1. On the premises. A uniform three-dimensional gas holds ν ≥ 2 species of fermions, each of mass m and density n. Until the numerical illustration, ħ = kB = 1. The kinetic energy is ε(k) = k²/(2m), the Fermi momentum is kF = (6π²n)^(1/3), and EF = kF²/(2m). The density of states at EF, per species and unit volume, is N = m kF/(2π²). The symbol ∫ₖ means ∫d³k/(2π)³, and γ is Euler's constant.

Any two different species attract through the same contact coupling g₀, with momenta cut off at Λ. Like fermions do not interact. The scattering length a is negative, with the convention that the zero-energy scattering amplitude is −a. The expansion parameter is

λ = 2kF|a|/π.

Above Tc the gas is taken to be a Fermi liquid whose self-energy and particle-particle irreducible vertex can be expanded in λ. Tc is fixed by the Thouless criterion: the s-wave vertex of two species, called ↑ and ↓, diverges at zero total momentum and frequency. The limit λ → 0 is taken first and Λ/kF → ∞ afterwards. We seek ln(Tc/EF) up to terms that vanish in this limit.

2. On trading g₀ for a. In vacuum, repeated scattering at zero energy is a geometric series. Its sum g = 4πa/m obeys

1/g = 1/g₀ + ∫ₖ 1/(2ε) = 1/g₀ + mΛ/(2π²).   (1)

Hence Ng = −λ. Also g₀ = g + O(g²), so g may replace g₀ in a term that is already of second order.

3. On the ladder in the medium. Let ξ = ε − EF and G(k, iω) = 1/(iω − ξ), with ω an odd multiple of πT. A pair of opposite momenta and frequencies propagates with K = G(k, iω)G(−k, −iω) = 1/(ω² + ξ²). The frequency sum gives the pair bubble

Π = T Σ ∫ₖ K = ∫ₖ tanh(ξ/2T)/(2ξ).

The ladder equation Γ = g₀ − g₀ΠΓ has the solution 1/Γ = 1/g₀ + Π. Eliminate g₀ with (1), and put x = ε/EF, t = T/EF and X = (Λ/kF)². Then

1/Γ = N(−1/λ + L),

L = ∫ dx √x [tanh((x − 1)/2t)/(2(x − 1)) − 1/(2x)],   (2)

with x running from 0 to X. The integrand falls as x^(−3/2), so L has a finite limit for X → ∞.

4. On the origin of 8 and e^(−2). Take t ≪ 1 and X ≫ 1. In the first term of (2), write √x = 1 + (√x − 1). This splits L into three pieces.

The piece with 1 is evaluated by the standard integral of (tanh y)/y from 0 to Y, which tends to ln(4e^γ Y/π) for large Y. The side x < 1 has Y = 1/(2t), the side x > 1 has Y = (X − 1)/(2t), and each carries a factor 1/2. Together they give

ln(2e^γ/(πt)) + ½ ln(X − 1).

In the piece with √x − 1 the denominator cancels, since (√x − 1)/(x − 1) = 1/(√x + 1). The integrand is bounded, so for t → 0 the tanh may be replaced by the sign of x − 1. The function 1/(2(√x + 1)) has the antiderivative P(x) = √x − ln(1 + √x), and the piece equals

P(X) − 2P(1) + P(0) = √X − ln(1 + √X) − 2 + 2 ln 2.

The subtraction term gives −√X. In the sum the square roots cancel, and the two logarithms containing X cancel as X → ∞. What remains is

L = ln(8e^(γ−2)/(πt)).   (3)

The ladder diverges at L = 1/λ, that is, at the temperature

T₀ = (8e^(γ−2)/π) EF exp(−π/(2kF|a|)) = 0.614 EF exp(−π/(2kF|a|)).   (4)

5. On why (4) does not settle the prefactor. Suppose a second-order process changes the attraction at the Fermi surface from λ to λ − bλ². Then

1/(λ − bλ²) = 1/λ + b + O(λ).

The transition temperature is multiplied by e^(−b), however small λ is. A third-order change shifts the exponent by O(λ) and drops out. Since L is of order 1/λ at the transition, the rule for the condition 1/Γ = 0 is to keep terms of order λ²L² beside L and to discard those of order λ²L.

6. On the self-energy. At first order it is the constant (ν − 1)gn. By Luttinger's theorem the density fixes kF, so the chemical potential shifts by the same constant and ξ is unchanged. Dependence on momentum and frequency begins at second order. The quasiparticle weight Z and the mass ratio m*/m are therefore 1 + O(λ²). They multiply the logarithm L by Z²m*/m, a change of order λ²L, which comment 5 discards.

7. On the second-order terms that the ladder lacks. Consider the scattering (k↑, −k↓) → (k′↑, −k′↓), with all four momenta on the Fermi surface. Number these states 1, 2, 3, 4 in the order written. Define the amplitude as the coefficient of W/Ω in the effective Hamiltonian, where Ω is the volume and

W = c₃†c₄†c₂c₁.

At first order the amplitude is g. Second-order terms with two particles or two holes on the internal lines are already in the ladder. In the remaining ones, one vertex lifts a fermion of the medium from p to p + q and the other puts it back. These particle-hole terms are irreducible in the particle-particle channel and add a part δU to the kernel.

Each vertex is a product of two bilinears, one for the pair and one for the medium. The contact term can be grouped in two ways, as (c↑†c↑)(c↓†c↓) or as −(c↑†c↓)(c↓†c↑), in normal order. Both vertices of a process use the same grouping, so this sign cancels between them.

The members of the pair stay on the Fermi surface, so the intermediate state costs ε(p + q) − ε(p). Either vertex may act first, which gives a factor 2. Second-order perturbation theory thus multiplies the two pair bilinears by −g²χ(q), where

χ(q) = 2 ∫ₚ f(p)[1 − f(p + q)]/[ε(p + q) − ε(p)].   (5)

The occupation f is taken as the zero-temperature step, because by (4) t vanishes faster than any power of λ.

8. On the sign and the counting of species. The pair bilinears can join the initial to the final states in two ways.

If each member keeps its species, the product is (c₄†c₂)(c₃†c₁) = +W and the momentum transfer is |k − k′|. The excited fermion must interact with both ↑ and ↓, so it belongs to one of the other ν − 2 species. Each of them contributes −g²χ, an attraction.

If the members exchange species, the product is (c₄†c₁)(c₃†c₂) = −W, by the anticommutation of c₁ and c₂. The momentum transfer is |k + k′|. The fermion of the medium is turned from ↑ to ↓ and back, or the reverse in the other time order. This is the crossed bubble. It occurs once for any ν and contributes +g²χ, a repulsion. Altogether

δU = g²[χ(|k + k′|) − (ν − 2)χ(|k − k′|)].   (6)

9. On evaluating the bubble. In (5), the term containing f(p)f(p + q) changes sign when the two momenta are interchanged, so its principal value is zero. The angular integral of the other term gives

χ(q) = (m/(2π²q)) ∫ dp p ln|(q + 2p)/(q − 2p)|,

with p from 0 to kF. Put s = q/(2kF) and integrate by parts. The result is the static Lindhard function,

χ = Nℓ(s),   ℓ(s) = ½ + ((1 − s²)/(4s)) ln|(1 + s)/(1 − s)|.   (7)

10. On why the static Fermi-surface value suffices. With the kernel g₀ + δU, any number of factors δU can stand between two successive vertices g₀. Let a dot denote the sum over frequency and momentum. The bubble Π is then replaced by

Π − K·δU·K + K·δU·K·δU·K − …

Each K yields a logarithm NL, which comes from |ξ| and |ω| far below EF and weights all directions equally. Split δU into its static value on the Fermi surface and a remainder. The remainder vanishes when both pairs lie on the Fermi surface at zero frequency, so it removes at least one of the two logarithms. Therefore

K·δU·K = N²L²⟨δU⟩ + N·O(λ²L),   (8)

where ⟨ ⟩ is the average over the angle θ between k and k′. A term with j factors δU is of order Nλ^(2j)L^(j+1), or Nλ^(j−1) at the transition. Terms with j ≥ 2 thus vanish in the limit.

11. On the origin of 4e. For the transfer |k − k′| one has s = sin(θ/2), and for |k + k′| one has s = cos(θ/2). In both cases the measure ½ sin θ dθ becomes 2s ds on 0 ≤ s ≤ 1, so both bubbles in (6) have the same average NA. With all integrals from 0 to 1,

A = ∫ 2sℓ(s) ds = ½ + ½ ∫ (1 − s²) ln((1 + s)/(1 − s)) ds.

Integrate by parts, choosing −(1 − s)²(2 + s)/3 as the antiderivative of 1 − s², so that both boundary terms vanish. The logarithm has the derivative 2/(1 − s²), and the last integral becomes

(2/3) ∫ [2/(1 + s) − s] ds = (4 ln 2 − 1)/3.

It follows that

A = (1 + 2 ln 2)/3 = (1/3) ln(4e) = 0.795,   ⟨δU⟩ = (3 − ν)Ag²N.   (9)

12. On assembling the result. Subtract (8) from 1/Γ in (2), insert (9) and divide by N. The Thouless criterion becomes

−1/λ + L − (3 − ν)Aλ²L² = O(λ).

On the root that continues the ladder solution, λL = 1 + O(λ). Hence L = 1/λ + (3 − ν)A + O(λ). By (3), T is proportional to e^(−L), so in the limit of comment 1

Tc = (4e)^(ν/3 − 1) T₀.   (10)

For two species the crossed bubble acts alone and divides T₀ by (4e)^(1/3) = 2.22. This is the Gorkov–Melik-Barkhudarov result,

Tc = (e^γ/π)(2/e)^(7/3) EF exp(−π/(2kF|a|)) = 0.277 EF exp(−π/(2kF|a|)).   (11)

For ν = 3 the attraction carried by the third species cancels the crossed bubble in the s-wave average, and Tc = T₀. For ν = 4 the attraction prevails, and T₀ is multiplied by (4e)^(1/3).

13. On the numbers for ⁴⁰K. Model two equally populated internal states of ⁴⁰K as the uniform gas of comment 1, with ν = 2. Take m = 39.96 amu, a density n = 5 × 10¹² cm⁻³ per state and 1/(kF a) = −1.5. We evaluate the limiting formulas (4) and (11), with the O(λ) remainder in the exponent dropped.

The density gives kF = 6.67 × 10⁶ m⁻¹, so a = −100 nm. With ħ and kB restored, the Fermi temperature is TF = ħ²kF²/(2m kB) = 270 nK. The coupling is λ = 0.424, and the exponential factor is exp(−1/λ) = 0.0948.

The ladder gives T₀ = 0.0582 TF = 15.7 nK. The crossed bubble raises the value of L needed for the transition from 2.36 to 3.15. The transition temperature of the model is then Tc = 0.0263 TF = 7.08 nK.

The plot below shows Tc/TF from the limiting formula (10) against 1/(kF a) for ν = 2, 3 and 4, with the ⁴⁰K example marked at −1.5. On the logarithmic scale the lines are parallel: however weak the coupling, two species lie a factor (4e)^(1/3) = 2.22 below the ladder value T₀, three coincide with it, and four lie the same factor above it. The dropped O(λ) remainder vanishes toward the left, where the formula becomes exact.

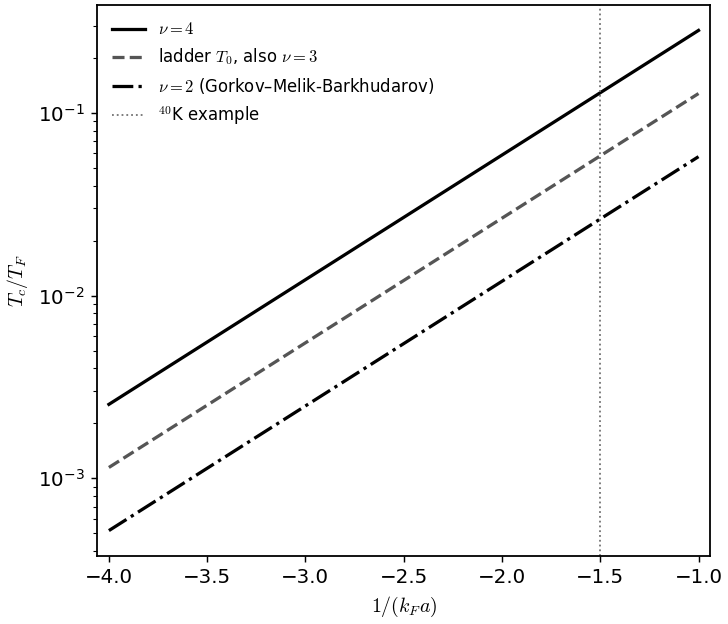

